# Added resistance from a slope and from a distance

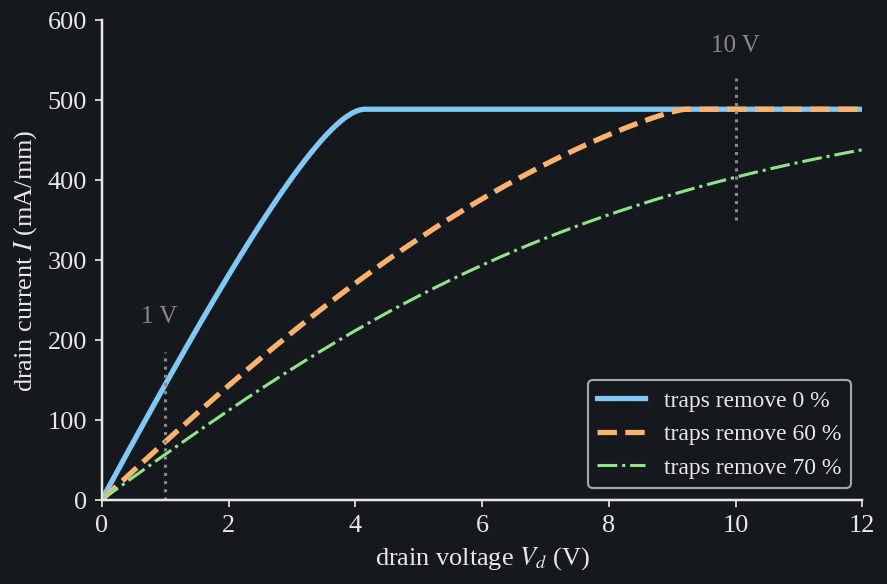

The curves are calculated for an AlGaN/GaN transistor at a fixed gate voltage of −0.5 V. Traps remove a share of the electrons from the ungated stretch between gate and drain, and that share stays fixed along each curve.

Read upwards along the 1 V line, then across at 400 mA/mm:

| Share removed | Current at 1 V (mA/mm), ±3 | Voltage at 400 mA/mm (V), ±0.1 |
|---|---:|---:|
| 0 % | 145 | 3.0 |
| 60 % | 73 | 6.5 |
| 70 % | 57 | 9.8 |

Each column gives the resistance that the traps add.

**From the slope.** Near the origin the curves are almost straight, so 1 V divided by the current is the total resistance: 6.9, 13.7 and 17.5 Ω mm. Relative to the blue curve, the traps add 6.8 Ω mm (orange) and 10.6 Ω mm (green).

**From the distance.** At equal current, the source side and the gated channel take the same voltage in all three cases. The horizontal gap to the blue curve is therefore extra voltage across the thinned stretch alone. Dividing the gaps by 0.4 A/mm gives 3.5/0.4 ≈ 8.8 Ω mm and 6.8/0.4 = 17 Ω mm.

The two methods disagree, and the ratio of green to orange shows why. If removing electrons only left fewer carriers of unchanged mobility, resistance would scale as one over the share remaining, and the ratio of the added parts would be

$$\frac{1/0.3-1}{1/0.4-1}\approx 1.56$$

at any current. The slopes give 10.6/6.8 ≈ 1.56. The distances give 17/8.8 ≈ 1.9.

So the slope counts electrons, while the distance also senses how fast they must move. Fewer electrons can carry the same current only by drifting faster, and their velocity saturates. With all its electrons, the stretch could carry at most 1868 mA/mm; with 30 % of them, about 560 mA/mm. A current of 400 mA/mm is then 71 % of the ceiling, and each further gain in velocity costs a disproportionate amount of field.

The bends where the blue and orange curves turn flat offer a further test, at a shared current of about 0.49 A/mm. Measure the horizontal distance between them and divide by that current. The added resistance exceeds the orange value found at 400 mA/mm, although the traps hold no more electrons than before.

In a real transistor, self-heating, left out here, could also make the distance method give the larger resistance. Short voltage pulses would help to separate heating from velocity saturation.

Timing: the run behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
